# Leading Matthiessen violation between surfaces and grain boundaries

## Statement

A metal film occupies $0<z<d$ and carries current along $x$. Its grain boundaries are planes perpendicular to $x$ with mean spacing $D$. Let $\lambda$ be the bulk mean free path, $\rho_0$ the bulk resistivity, $p$ the specular fraction of each surface ($0\le p<1$), and $\alpha$ the boundary strength defined in premise 3. Put

$$\eta=(1-p)\frac{\lambda}{d},\qquad r=\frac{\rho}{\rho_0}.$$

Write $r_{\rm gb}$ for the ratio with boundary scattering alone (no surface loss), $r_{\rm s}$ for the ratio with surface scattering alone ($\alpha=0$), and define the mixed excess

$$\Delta=(r-1)-(r_{\rm gb}-1)-(r_{\rm s}-1).$$

Additivity in the sense of Matthiessen's rule means $\Delta=0$. Under the premises below, for fixed $p$,

$$\boxed{\;\frac{\Delta}{\alpha\eta}\longrightarrow \frac98-\frac4\pi\qquad\text{as }\alpha\to0\text{ and }\lambda/d\to0\;}$$

so the leading mixed term of $\rho/\rho_0$ is

$$\left(\frac98-\frac4\pi\right)\alpha(1-p)\frac{\lambda}{d}.$$

The coefficient equals −0.1482. It is negative because $\pi<32/9$. For sufficiently small $\alpha$ and $\lambda/d$, the total correction therefore lies below the sum of the two complete separate corrections.

## Premises and conventions

1. The electrons are degenerate, with charge $-e$, and have an isotropic parabolic band. The response is linear in a uniform field $E$ along $x$. The unit vector $\mathbf n$ gives the direction of the velocity, $\mathbf v=v_F\mathbf n$ on the Fermi surface.
2. Bulk scattering has a constant relaxation time $\tau$, and $\lambda=v_F\tau$.
3. Grain boundaries add a relaxation rate of the Mayadas–Shatzkes form, so that the combined time $\tau^*$ obeys
$$\frac1{\tau^*}=\frac{H}{\tau},\qquad H=1+\frac{\alpha}{|n_x|},\qquad \alpha=\frac{\lambda}{D}\,\frac{R}{1-R},$$
where $R$ is the reflection parameter of a boundary.
4. Each surface returns a fraction $p$ of the incident deviation from equilibrium with $n_z$ reversed. The rest is scattered diffusely and returns with no deviation. This is the Fuchs boundary condition with $p$ independent of angle.

Angle brackets denote an average over all directions $\mathbf n$. The film conductivity $\sigma=1/\rho$ is defined by the current density averaged over the thickness.

## Proof

### Step 1. Conductivity of the film

Let $f_0$ be the equilibrium distribution and $\delta f$ its linear change. The steady Boltzmann equation reads

$$v_z\frac{\partial\,\delta f}{\partial z}+\frac{\delta f}{\tau^*}=eE\,v_x\frac{\partial f_0}{\partial\varepsilon}.$$

Set $\delta f=eE\tau^*v_x(\partial f_0/\partial\varepsilon)\,h$. Since $\tau^*$ does not depend on $z$,

$$\tau^*v_z\frac{\partial h}{\partial z}+h=1.$$

With $\ell=\tau^*|v_z|=\lambda|n_z|/H$, the solutions that respect the symmetry $z\to d-z$ are

$$h_+=1-Ce^{-z/\ell}\quad(n_z>0),\qquad h_-=1-Ce^{-(d-z)/\ell}\quad(n_z<0).$$

At $z=0$ premise 4 requires $h_+=p\,h_-$. Hence $1-C=p(1-Ce^{-d/\ell})$, which gives

$$C=\frac{1-p}{1-pe^{-d/\ell}}.$$

The condition at $z=d$ is the same equation by symmetry. Averaging either solution over the thickness gives

$$\bar h=1-(1-p)\frac{\ell}{d}F,\qquad F=\frac{1-e^{-d/\ell}}{1-pe^{-d/\ell}}.$$

The current density is $-e$ times the integral of $v_x\,\delta f$ over all electron states. In the degenerate limit $-\partial f_0/\partial\varepsilon$ restricts this integral to the Fermi surface, so $\sigma$ is proportional to $\langle n_x^2\tau^*\bar h\rangle$. In the bulk $\tau^*=\tau$, $\bar h=1$ and $\langle n_x^2\rangle=1/3$. Division by the bulk value therefore gives

$$\frac{\sigma}{\sigma_0}=3\left\langle\frac{n_x^2\,\bar h}{H}\right\rangle=G(\alpha)-\eta\,b(\alpha),$$

$$G(\alpha)=3\left\langle\frac{n_x^2}{H}\right\rangle,\qquad b(\alpha)=3\left\langle\frac{n_x^2|n_z|}{H^2}F\right\rangle.$$

The second factor $1/H$ in $b$ comes from the path $\ell$: boundary scattering shortens the depth over which a surface disturbs the distribution.

### Step 2. Boundary scattering alone

For a random direction, $x=|n_x|$ is uniformly distributed on $[0,1]$. Thus

$$G(\alpha)=3\int_0^1\frac{x^3}{x+\alpha}\,dx=1-\frac32\alpha+3\alpha^2-3\alpha^3\ln\!\left(1+\frac1\alpha\right).$$

The integral follows from the division $x^3/(x+\alpha)=x^2-\alpha x+\alpha^2-\alpha^3/(x+\alpha)$. In particular,

$$G=1-\frac32\alpha+O(\alpha^2),\qquad 1-G^2=3\alpha+O(\alpha^2).$$

### Step 3. Surface term of a thick film

Replace $F$ by 1 and call the result $B(\alpha)$. At fixed $n_x$, $|n_z|=\sqrt{1-n_x^2}\,|\sin\varphi|$, where $\varphi$ is the azimuth about the $x$ axis. The azimuthal average of $|\sin\varphi|$ is $2/\pi$, so

$$B(\alpha)=\frac6\pi\int_0^1\frac{x^4\sqrt{1-x^2}}{(x+\alpha)^2}\,dx.$$

For $y\ge0$,

$$\frac1{(1+y)^2}-1+2y=\frac{y^2(3+2y)}{(1+y)^2},$$

and the right side lies between 0 and $3y^2$, since $3+2y\le3(1+y)^2$. Insert $y=\alpha/x$ and multiply by $(6/\pi)x^2\sqrt{1-x^2}$. The required integrals are

$$\int_0^1x^2\sqrt{1-x^2}\,dx=\frac\pi{16},\qquad \int_0^1x\sqrt{1-x^2}\,dx=\frac13,\qquad \int_0^1\sqrt{1-x^2}\,dx=\frac\pi4.$$

They yield

$$0\le B(\alpha)-\left(\frac38-\frac4\pi\alpha\right)\le\frac92\alpha^2.$$

The expansion to first order is thus justified even though $\alpha/|n_x|$ is unbounded for directions near $n_x=0$.

### Step 4. Finite thickness leaves the coefficient unchanged

Let $a=d/\lambda$ and $\mathcal E=B-b$. Since

$$1-F=\frac{(1-p)e^{-d/\ell}}{1-pe^{-d/\ell}}=(1-p)\sum_{n=1}^{\infty}p^{n-1}e^{-naH/|n_z|},$$

the difference $\mathcal E$ is an average of terms $H^{-2}e^{-naH/|n_z|}$. For $H\ge1$, the derivative of such a term with respect to $H$ has magnitude at most

$$\left(2+\frac{na}{|n_z|}\right)e^{-na/|n_z|}\le(2+a)e^{-a}.$$

The last inequality holds because $(2+u)e^{-u}$ decreases for $u\ge0$ and $na/|n_z|\ge a$. The weights $(1-p)p^{n-1}$ sum to 1, and $H-1=\alpha/|n_x|$. Therefore

$$|\mathcal E(\alpha)-\mathcal E(0)|\le(2+a)e^{-a}\,3\alpha\langle|n_x||n_z|\rangle=\frac{2\alpha}{\pi}(2+a)e^{-a}.$$

Here $\langle|n_x||n_z|\rangle=(2/\pi)(1/3)$, from the azimuthal average and the second integral of step 3. Also $0\le1-F\le e^{-a}$, so $0\le\mathcal E(0)\le\frac38e^{-a}$. As $\alpha\to0$ and $a\to\infty$,

$$\frac{b(\alpha)-b(0)}{\alpha}\to-\frac4\pi,\qquad b(0)\to\frac38.$$

### Step 5. Mixed excess of the resistivity

The three resistivity ratios are

$$r=\frac1{G-\eta b(\alpha)},\qquad r_{\rm gb}=\frac1G,\qquad r_{\rm s}=\frac1{1-\eta b(0)}.$$

Putting $\Delta=r-r_{\rm gb}-r_{\rm s}+1$ over a common denominator gives, without approximation,

$$\Delta=\eta\,\frac{b(\alpha)-b(0)G^2-\eta\,b(\alpha)b(0)(1-G)}{G\,[G-\eta b(\alpha)]\,[1-\eta b(0)]}.$$

Split the numerator as

$$[b(\alpha)-b(0)]+b(0)(1-G^2)-\eta\,b(\alpha)b(0)(1-G).$$

Divided by $\alpha$, the first part tends to $-4/\pi$ by step 4. The second tends to $\frac38\cdot3=\frac98$ by step 2. The third tends to 0, because $b$ is bounded, $(1-G)/\alpha\to3/2$ and $\eta\to0$. The denominator tends to 1. Hence

$$\frac{\Delta}{\alpha\eta}\to\frac98-\frac4\pi. \qquad\blacksquare$$

The two parts have opposite signs. Inverting the conductivity produces $+9/8$, and the reduction of the surface term $b$ by boundary scattering, through both the relaxation time $\tau^*$ and the path $\ell$, produces $-4/\pi$.

## Consequences

**Which sum is meant.** Expanding $r$ to second order, with $p$ fixed, gives

$$r=1+\frac32\alpha+\frac38\eta-\frac34\alpha^2+\frac9{64}\eta^2+\left(\frac98-\frac4\pi\right)\alpha\eta+\cdots$$

The terms in $\alpha^2$ and $\eta^2$ belong to the separate corrections and cancel from $\Delta$. If the total is compared with the linear sum $\frac32\alpha+\frac38\eta$ instead, these terms remain, and the difference can be positive.

**Thick film at fixed boundary strength.** Let $\lambda/d\to0$ while $\alpha>0$ stays fixed. Then $b\to B$, and the formula of step 5 gives

$$\frac\Delta\eta\to M(\alpha)=\frac{B(\alpha)}{G(\alpha)^2}-\frac38.$$

For $\alpha\to\infty$, the integrals of steps 2 and 3 give $\alpha G\to3/4$ and $\alpha^2B\to3/16$, so $M\to1/3-3/8=-1/24$. The linear law is thus the initial slope of a function that approaches a finite limit. Values from the integrals are:

| $\alpha$ | $M(\alpha)$ | $(9/8-4/\pi)\alpha$ |
|---|---|---|
| 0.0100 | −0.00140 | −0.00148 |
| 0.100 | −0.0100 | −0.0148 |
| 1 | −0.0306 | −0.148 |

In all three rows $M$ is negative and smaller in magnitude than the linear term.

How far does the linear law carry as the grain boundaries become stronger? The plot shows $-M(\alpha)$ in the thick-film limit $\lambda/d\to0$ at fixed $p$, together with the magnitude of the linear term. The two nearly coincide at the weakest boundaries shown, then $-M$ bends away and levels off towards $1/24$ while the linear term keeps growing.

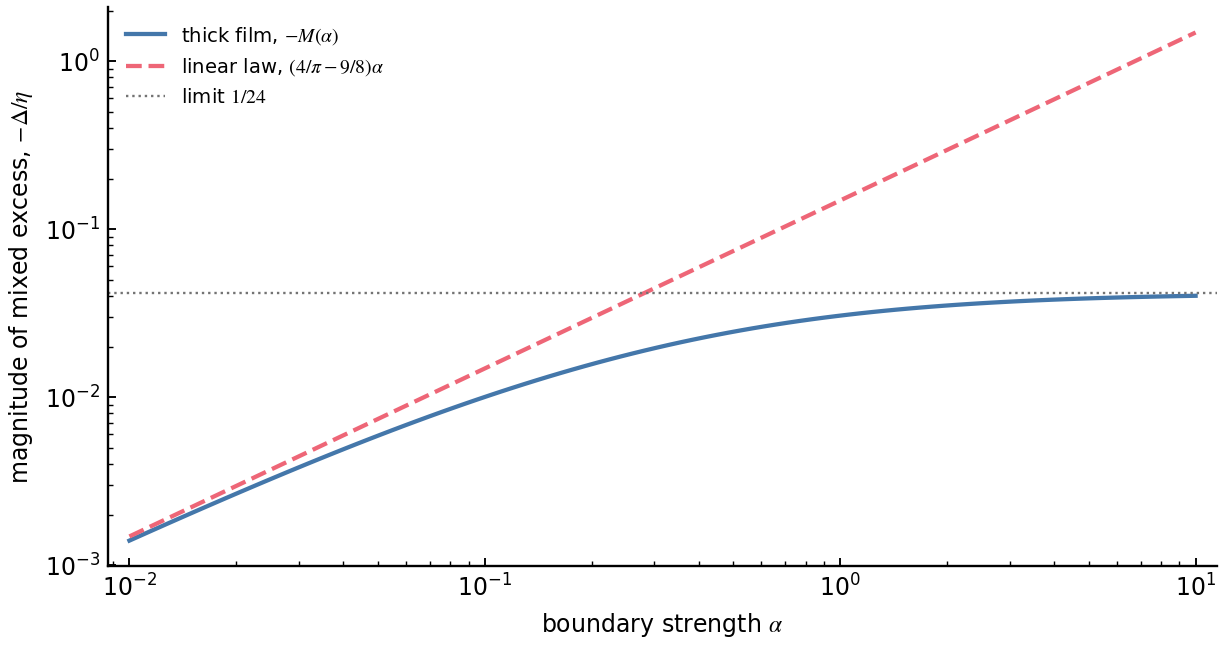

## Numerical illustration

Take a model metal film of thickness 150 nm with a mean boundary spacing of 250 nm. The assumed parameters are a bulk mean free path of 50 nm, a boundary reflection parameter $R=$ 0.2, and a specular fraction $p=$ 0.5. The results below belong to this model film.

The definitions give $\alpha=$ 0.0500, $d/\lambda=$ 3 and $\eta=$ 0.167. The leading mixed term is

$\left(\frac98-\frac4\pi\right)\alpha\eta=$ −0.00124.

For comparison, evaluate $G$, $b(\alpha)$ and $b(0)$ from their integrals, keeping the finite-thickness factor $F$:

| Quantity | Value |
|---|---|
| Boundary correction alone, $r_{\rm gb}-1$ | 0.07370 |
| Surface correction alone, $r_{\rm s}-1$ | 0.06635 |
| Sum of the separate corrections | 0.14005 |
| Total correction, $r-1$ | 0.13876 |
| Mixed excess, $\Delta$ | −0.00128 |

The total lies below the sum of the complete separate corrections, in agreement with the sign of the leading term. The leading term differs from the full $\Delta$ by 3.8 percent of $\Delta$. The violation itself amounts to 0.93 percent of the total correction.

The linear sum $\frac32\alpha+\frac38\eta$ is 0.13750, and the total lies above it. This film therefore shows both comparisons: a negative mixed excess relative to the complete separate corrections, and a positive difference relative to their first-order parts.